Start in the left panel, at the bottom of the three valleys. This is a Chern insulator, the Haldane model: independent electrons on a honeycomb lattice, with round model parameters. The vertical axis counts how many electrons enter the crystal for each quantum of magnetic flux you add, at fixed chemical potential $\mu$. At zero temperature, with $\mu$ in the gap, the answer is exactly $-1$: one flux quantum in, one electron out. Follow the green curve down between the dotted band edges. It turns back well before it reaches $-1$. The cooler curves get closer, and the dark blue one lies flat on the line.

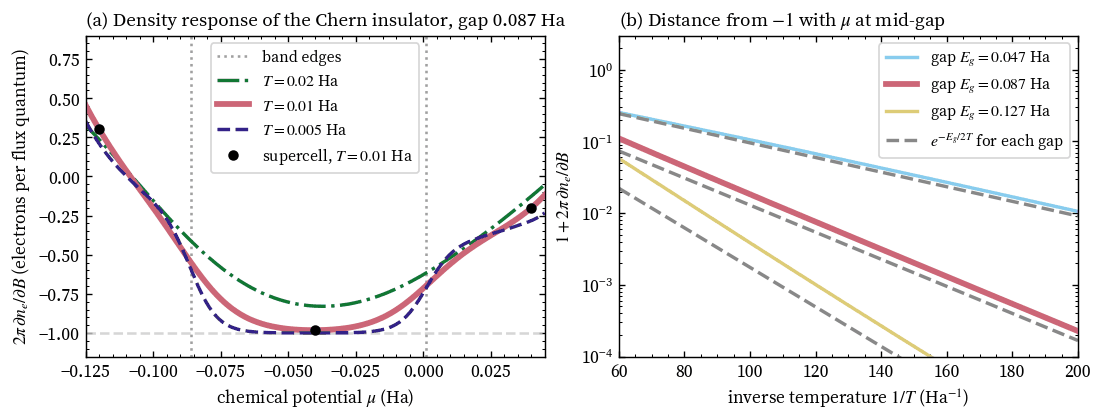

How cold is cold enough? The right panel holds $\mu$ at mid-gap and plots what is still missing, on a logarithmic scale, against $1/T$. Here $T$ means $k_BT$, an energy.

You see nearly straight lines, so the error dies exponentially, and the slope tells us which energy is in charge. Take the light blue line. It passes $10^{-1}$ a little after $1/T=100$, and it has almost reached $10^{-2}$ at the right-hand edge. That is one factor of ten in about 100 units, so the energy is $\ln 10/100\approx0.023$ Ha. Compare that with the gap in the legend: it is half.

Half, because from mid-gap the nearest states lie $E_g/2$ above and $E_g/2$ below. Thermal electrons and holes both carry the factor $e^{-E_g/2T}$, and they are what spoils the $-1$.

Now you do the thick red line. Find where it crosses $10^{-2}$ and where it crosses $10^{-3}$, and divide $2\ln 10\approx4.6$ by the distance between them. You should get its gap back, to within your reading error.

The grey dashed lines are the bare exponential, with nothing in front. The solid lines run above them, most of all the yellow one, so there is a prefactor. Watch how little it matters when we use the law on a new case.

Suppose a Chern insulator has a gap of 10 meV, with $\mu$ at mid-gap, and you want the response within one part in a thousand of $-1$. Light blue, the narrowest gap here, stays closest to its dashed line, so try a prefactor of 1:

$$\frac{E_g}{2T}=\ln 1000\approx6.9,\qquad T\approx\frac{10\ \text{meV}}{13.8}\approx0.72\ \text{meV},$$

which is about 8.4 K. If the prefactor were 2, you would need $\ln 2000\approx7.6$ instead, and the answer would drop only to about 7.6 K.

One more for you: double the gap and keep the same tolerance and prefactor. What temperature can you afford now?